**Fixed source power in the isothermal-cut and adiabatic-cut bounds**

**Statement**

Let θ be the steady temperature rise above one common ambient, q₀ ≥ 0 the programmed source density and P₀ its integral. Define the source-weighted mean ⟨f⟩ = (1/P₀)∫q₀f and the resistance R = ⟨θ⟩/P₀. Conduction is linear with a symmetric, positive conductivity, and cooling is linear with a coefficient h ≥ 0.

If the source stays at q₀, inserting floating, perfectly conducting surfaces gives a resistance R_L, and inserting insulating surfaces gives R_U, with

R_L ≤ R₀ ≤ R_U.

Here R₀ belongs to the full package. A floating surface exchanges heat with the package alone. The insulating surfaces carry no source and leave every heated part a path to ambient.

The assumption examined here is the fixed source. Replace it by a source that grows with its own temperature,

q = q₀(1 + βθ), β ≥ 0,

and suppose that a positive steady solution exists. Then, with θ₀ the fixed-source solution,

R = R₀ + β⟨θ₀²⟩/P₀ + O(β²) = R₀ + βP₀R₀² + βV/P₀ + O(β²),

where V = ⟨θ₀²⟩ − ⟨θ₀⟩² is the source-weighted variance. Beyond first order,

R ≥ R₀/(1 − βP₀R₀).

The fixed-source value R_L therefore remains a lower bound. The fixed-source value R_U can fail as an upper bound, and it does fail if

β > (1/R₀ − 1/R_U)/P₀.

These statements refer to programmed power P₀. Dividing the same mean rise by the actual power P gives another resistance, R_P = ⟨θ⟩/P. Its first correction contains the variance alone:

R_P = R₀ + βV/P₀ + O(β²).

**Size for a small silicon die on a large lid**

The die is a disc of radius a = 5 mm and thickness d = 0.5 mm, uniformly heated on its top face with P₀ = 50 W. Its conductivity is k_S = 130 W/(m K), a compiled value listed by the Ioffe Institute, temperature not stated. The lid is a disc of radius b = 20 mm and thickness t = 2 mm. It models the copper lid with an assumed conductivity k_L = 400 W/(m K). Its lower face is cooled with an assumed h = 2000 W/(m² K). The feedback coefficient is assumed to be β = 0.004 per K.

The model has vertical conduction in the die, a lid temperature that is uniform through the thickness, perfect contact between die and lid, and no heat loss from other faces. The isothermal cut is a conducting sheet along the whole lid. The adiabatic cut is a cylinder through the lid at radius r_c = 19 mm.

| Package | Fixed source, K/W | Source with feedback, K/W |
|---|---|---|
| Isothermal cut | 0.447 | 0.491 |
| Full package | 0.620 | 0.708 |
| Adiabatic cut | 0.655 | 0.753 |

The first correction is 0.0770 K/W, or 12.4 % of R₀. It exceeds the margin R_U − R₀ = 0.0346 K/W. The full package with feedback thus lies above the fixed-source upper bound. The guaranteed failure begins at β = 0.00170 per K. All these results belong to the model with its assumed parameters.

How much feedback does it take for the full package to exceed the fixed-source upper bound? The plot shows its R and R_P against β, with P₀ = 50 W, h = 2000 W/(m² K) and the other parameters held at the values above. R crosses R_U close to β = 0.00170 per K, while R_P stays almost level and below R_U over the whole range.

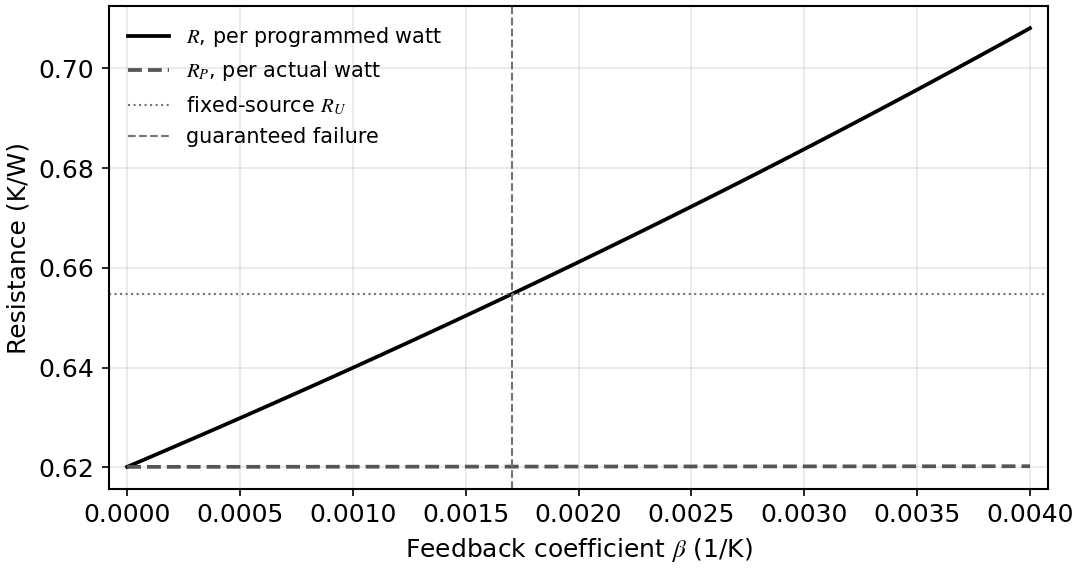

**Where the fixed source enters**

For two temperature fields u and v, write

E(u,v) = ∫∇u·k∇v dV + ∫h u v dA,
S(v) = ∫q₀v.

A lumped thermal link of conductance G between temperatures u₁ and u₂ adds G(u₁ − u₂)(v₁ − v₂) to E. The steady heat equation, multiplied by v and integrated by parts, is E(θ₀,v) = S(v) for every admissible v. Hence S(θ₀) = P₀²R₀, and completing the square gives

2S(u) − E(u,u) = P₀²R₀ − E(u − θ₀, u − θ₀).

Since E is positive, P₀²R₀ is the maximum of the left side over all admissible u.

A floating conducting surface requires u to be constant on it. This shrinks the set of trial fields and cannot raise the maximum. An insulating surface permits u to jump across it. This enlarges the set and cannot lower the maximum. Both bounds follow.

The comparison requires the same functional 2S − E in all three packages. A fixed q₀ supplies the same S. With feedback, each package has its own θ and therefore its own source q₀(1 + βθ), so a fixed-source calculation of a cut package no longer maximises the functional that belongs to the full package.

**The functional with feedback**

Let B(u,v) = ∫q₀uv. The steady equation becomes

E(θ,v) − βB(θ,v) = S(v).

The form E − βB must be positive for a maximum principle. A positive solution θ ensures this. Write any trial field as u = θw. The product rule gives

∇u·k∇u = ∇θ·k∇(θw²) + θ²∇w·k∇w.

For a lumped link the corresponding identity is

(θ₁w₁ − θ₂w₂)² = (θ₁ − θ₂)(θ₁w₁² − θ₂w₂²) + θ₁θ₂(w₁ − w₂)².

Integrate, and use the steady equation with v = θw². Without links the result is

E(u,u) − βB(u,u) = ∫q₀θw² + ∫θ²∇w·k∇w dV.

Each link adds Gθ₁θ₂(w₁ − w₂)². All terms are nonnegative. They vanish together only if w is constant through the connected package and zero on the source, hence if u = 0. It follows that

P₀²R = max over u of [2S(u) − E(u,u) + βB(u,u)].

The cut argument now applies to this functional. The bounds are restored when the feedback is included in each cut package and the adiabatically cut package has a steady solution that is positive on every connected part with a source. A detached part without a source adds −E(u,u) ≤ 0 to the functional, with the value zero at u = 0, and so leaves the maximum unchanged.

**The first correction**

Put θ = θ₀ + βθ₁ + O(β²). The terms of first order give E(θ₁,v) = B(θ₀,v). Choose v = θ₀ and use the symmetry of E:

S(θ₁) = E(θ₀,θ₁) = B(θ₀,θ₀) = P₀⟨θ₀²⟩.

Division by P₀² gives the correction β⟨θ₀²⟩/P₀. Since ⟨θ₀⟩ = P₀R₀, separating the variance gives the second form in the statement.

For the bound beyond first order, take the trial field u = cθ₀. Let N = E(θ₀,θ₀) = P₀²R₀ and M = B(θ₀,θ₀) = P₀⟨θ₀²⟩. The functional is 2cN − c²(N − βM), with N − βM > 0. Its maximum, at c = N/(N − βM), is N²/(N − βM). Because ⟨θ₀²⟩ ≥ ⟨θ₀⟩², we have M/N ≥ P₀R₀, so

R ≥ R₀/(1 − βM/N) ≥ R₀/(1 − βP₀R₀).

Requiring the last expression to exceed R_U gives the stated failure condition.

The actual power is P = P₀(1 + βP₀R), so R_P = R/(1 + βP₀R). Expansion cancels the term βP₀R₀² and leaves βV/P₀. Since R/(1 + βP₀R) increases with R, the bound just proved also gives R_P ≥ R₀.

**Evaluation without feedback**

Let A = πa², q₀ now denote the surface density P₀/A, x = a√(h/(k_L t)) and y = xb/a. I and K are modified Bessel functions. The lid rise u obeys

k_L t∇²u − hu + q₀ = 0 for r < a,
k_L t∇²u − hu = 0 for a < r < b,

with zero slope at b and continuous u and slope at a. Using I₀(x)K₁(x) + I₁(x)K₀(x) = 1/x, the solution under the die is

u = (q₀/h)[1 − xH I₀(xr/a)],
H = K₁(x) − I₁(x)K₁(y)/I₁(y).

The die adds the uniform rise q₀d/k_S. The disc average of I₀(xr/a) is 2I₁(x)/x, which gives

R₀ = d/(k_S A) + [1 − 2I₁(x)H]/(hA).

The disc average of I₀² is I₀(x)² − I₁(x)². Hence

V = (q₀xH/h)²[I₀(x)² − I₁(x)² − 4I₁(x)²/x²].

For the adiabatic cut, replace b by r_c. The detached outer ring receives no heat. For the isothermal cut, u is uniform and

R_L = d/(k_S A) + 1/(hπb²).

The mean rise of the die's top face is P₀R₀ = 31.0 K, and the variance is V = 1.69 K². Of the first correction, βP₀R₀² contributes 0.0769 K/W and βV/P₀ contributes 1.36 × 10⁻⁴ K/W.

**Evaluation with feedback**

Let T be the temperature rise of the die's top face. Vertical conduction gives T = u + q₀(1 + βT)d/k_S. With D = 1 − βq₀d/k_S,

T = (u + q₀d/k_S)/D,

and the heat flux into the lid is Q + gu, where Q = q₀/D and g = βq₀/D. Here g = 2570 W/(m² K) is larger than h. Under the die,

k_L t∇²u + (g − h)u + Q = 0.

Put z = a√((g − h)/(k_L t)). The outer lid fixes the ratio σ = −a u′(a)/u(a):

σ = x[K₁(x)I₁(y) − I₁(x)K₁(y)]/[I₀(x)K₁(y) + K₀(x)I₁(y)].

With ordinary Bessel functions J,

u = [Q/(g − h)][C J₀(zr/a) − 1],
C = σ/[σJ₀(z) − zJ₁(z)].

The disc average is

ū = [Q/(g − h)][2C J₁(z)/z − 1],

and R = (ū + q₀d/k_S)/(DP₀). The calculated values satisfy CJ₀(z) > 1 for both the full and the adiabatically cut lid, so u is positive under the die. The outer solution keeps that sign. The solution is therefore positive on the connected part that contains the source, as the bounds with feedback require.

For the isothermal lid, T is uniform and T = P₀(1 + βT)R_L. Its resistance with feedback is R_L/(1 − βP₀R_L). The right column of the table shows the restored ordering.

Divided by actual power, the full package has R_P = 0.62023 K/W, against R₀ = 0.62009 K/W. This lies below the fixed-source R_U. In this model the upper bound fails for resistance per programmed watt and holds for resistance per actual watt.